Optimum chiplet size with fixed interface area

A chiplet is a small die that is joined with others in one package. Each chiplet here has a useful area s, which carries the product's logic, and an interface area a, which carries the links to its neighbours. The area a is the same for every s. Cutting the logic into smaller pieces raises the yield of each piece but repeats the interface more often. The problems below find the size at which the silicon cost is least.

Premises and symbols

• D is the density of fatal defects per unit area. It is the same in the useful area and in the interface area, and one fatal defect anywhere on a chiplet makes it bad.
• Defects fall independently and uniformly.
• c is the cost of processed silicon per unit area, a constant. Saw lanes, wafer edge, test and assembly carry no cost in this model.
• Chiplets are sorted before assembly, every good one is used, and assembly loses none.
• s, a, D and c are positive, and s may take any positive value.

Problem 1. Yield of one chiplet

N fatal defects fall on a region of area W, so that D = N/W. What is the probability that a chiplet of total area A inside this region has no defect, when N grows without bound at fixed D?

Solution. One defect misses the chiplet with probability 1 − A/W. The defects are independent, so all N miss it with probability

(1 − A/W)^N = (1 − DA/N)^N.

For N → ∞ at fixed D and A this tends to the Poisson yield

Y = exp(−DA).   (1)

The mean number of fatal defects on the chiplet is DA. For the chiplet considered here A = s + a, so the interface area lowers the yield as well as taking up silicon.

Problem 2. Cost per good useful area

Find the silicon cost C per unit of good useful area, defined as the cost of the chiplets started divided by the expected useful area on the good ones.

Solution. Start M chiplets. Their silicon costs cM(s + a). The expected number of good ones is MY, and each brings the useful area s. The number M cancels in the ratio:

C(s) = c(s + a)/(sY) = c (1 + a/s) exp[D(s + a)].   (2)

The ratio C/c is the silicon area started per unit of good useful area. It has two factors:

• 1 + a/s is the interface overhead. It falls as s grows.
• exp[D(s + a)] is the yield loss. It rises as s grows.

For s → 0 the first factor diverges, and for s → ∞ the second one does. The least cost therefore lies at a finite size between these ends.

Problem 3. The optimum size

Find the s that makes C(s) least, and show that there is one such size.

Solution. The logarithm is an increasing function, so C and ln C have their minimum at the same s. From (2),

ln(C/c) = ln(s + a) − ln s + D(s + a).

Its derivative is

d ln C/ds = 1/(s + a) − 1/s + D = D − a/[s(s + a)].   (3)

The product s(s + a) grows steadily from 0 to ∞ as s does. The derivative therefore rises steadily from −∞ to D, which is positive, and crosses zero once. C falls before this crossing and rises after it, so the crossing is the one minimum.

Setting (3) to zero gives

s(s + a) = a/D,   or   s² + as − a/D = 0.   (4)

The two roots of this quadratic have the product −a/D, which is negative, so one root is positive. It is

s* = [−a + √(a² + 4a/D)]/2.   (5)

The silicon price c has dropped out: it scales the cost at every size alike. At fixed a, the defect density enters (5) through a/D, so s* grows when D falls.

Problem 4. What is balanced at the optimum

Let m be the mean number of fatal defects on a chiplet of optimum size. Relate m to the ratio a/s*, and write the least cost in terms of m.

Solution. By Problem 1, m = D(s* + a). Multiplying the first form of (4) by D/s* gives

m = D(s* + a) = a/s*.   (6)

At the optimum, the mean number of fatal defects per chiplet equals the ratio of interface area to useful area. This gives a quick check on a proposed design: if a/s is larger than D(s + a), the derivative (3) is negative and the chiplet is too small. If a/s is smaller, the chiplet is too large.

Inserting (6) in (2) gives the least cost

C_min = c(1 + m) exp(m).   (7)

Adding Da to D times (5) gives m from the inputs:

m = [aD + √((aD)² + 4aD)]/2.   (8)

The least cost in units of c thus depends on the single number aD, the mean number of fatal defects in one interface area.

Equation (6) also bounds the size. With a = ms* it reads Ds*(1 + m) = m, so

Ds* = m/(1 + m) < 1.   (9)

The optimum useful area is smaller than 1/D, whatever the interface area.

Problem 5. Small interface area

Show that s* tends to √(a/D) when aD ≪ 1, and bound the relative error of this short form.

Solution. Divide (5) by √(a/D):

s*/√(a/D) = √(1 + aD/4) − √(aD)/2.   (10)

Both terms depend on aD alone. For aD → 0 the first tends to 1 and the second to 0, so the ratio tends to 1:

s* ≈ √(a/D)   for aD ≪ 1.   (11)

For the bound, put y = √(aD)/2, so that the right side of (10) is √(1 + y²) − y. For y > 0 the root lies between 1 and 1 + y. Hence

1 − √(aD)/2 < s*/√(a/D) < 1.   (12)

The short form is too large, and s* lies below it by a fraction smaller than √(aD)/2.

Problem 6. The price of missing the optimum

A chiplet is built with useful area s = rs*, where r is a positive number. By what factor does its cost exceed C_min?

Solution. Equation (6) gives a/s = m/r. The mean number of fatal defects becomes

D(rs* + a) = D(s* + a) + (r − 1)Ds* = m + (r − 1)m/(1 + m),

where the last step uses (9). Insert both in (2) and divide by (7):

C(rs*)/C_min = (r + m)/[r(1 + m)] · exp[(r − 1)m/(1 + m)].   (13)

At r = 1 both factors equal 1, as they must.

Problem 7. An early-ramp logic process

A logic process early in its ramp has D = 0.5 per cm². Take an assumed interface area a = 10 mm² per chiplet and a product with an assumed total useful area S = 400 mm².

(a) Find the optimum chiplet, its yield and its cost.
(b) What does it cost to use half or double the optimum size, or the short form (11)?
(c) Compare the chiplets with a single die that carries all of S and needs no interface area.
(d) Later in the ramp D falls to an assumed 0.1 per cm². What is lost if the chiplet size from (a) is kept?

Solution.

(a) The interface area holds aD = 0.050 fatal defects on average. Equation (5) gives

s* = 40 mm²,

and the whole chiplet measures s* + a = 50 mm². The two sides of (6) agree: D(s* + a) = 0.250 and a/s* = 0.250. The yield is exp(−m) = 77.9 %. By (7), C_min = 1.61 c, so each cm² of good useful area takes 1.61 cm² of started silicon.

(b) Equation (13) gives these increases over C_min:

• half the optimum size, r = 1/2: 8.58 %
• double the optimum size, r = 2: 9.93 %
• short form, s = √(a/D) = 44.7 mm²: 0.23 %

The short form overstates the size by 11.8 %, yet its cost increase is smaller than this percentage, because the slope of C is zero at s*.

(c) The product needs S/s* = 10 chiplets, a whole number, so every one can have the optimum size. Their silicon costs 1.61 cS per good product. For the single die, the cost per useful area is (2) with a = 0 and s = S, which is c exp(DS) = 7.39 c. In this model the single die takes 4.60 times as much silicon per good product. The difference in cost,

cS[exp(DS) − (1 + m) exp(m)],

is the most that may be spent on additional test and assembly before the chiplets lose their advantage.

(d) At the lower defect density, (5) gives an optimum of 95.1 mm² with a cost of 1.23 c. The chiplet from (a), kept at 40 mm², costs 1.31 c by (2). This is less than its cost early in the ramp, but 7.04 % above the new minimum. The defect density to put into (5) therefore depends on when the product is built: a size chosen for the early ramp is too small for the later process.

The plot below shows the relative cost C/c from (2) against the useful area s, with a = 10 mm² held fixed, for D = 0.5 per cm² and D = 0.1 per cm². When D falls, the minimum moves to a larger s and becomes flatter. At the size from (a), 40 mm², the later curve is still falling.

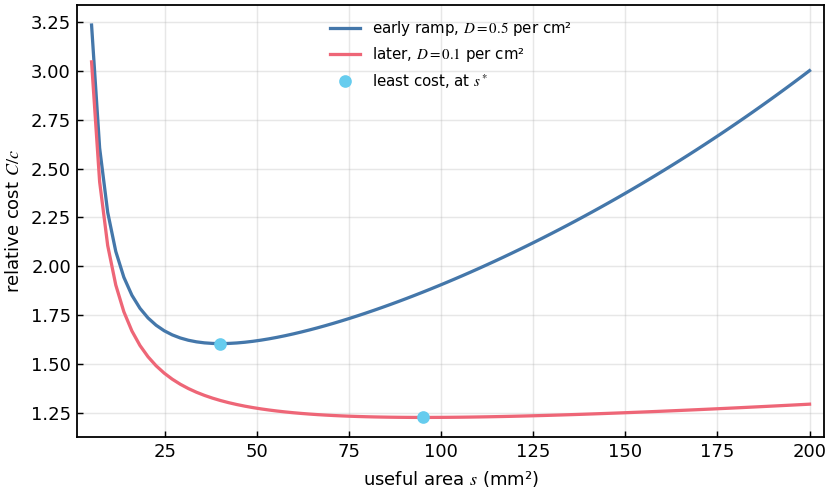

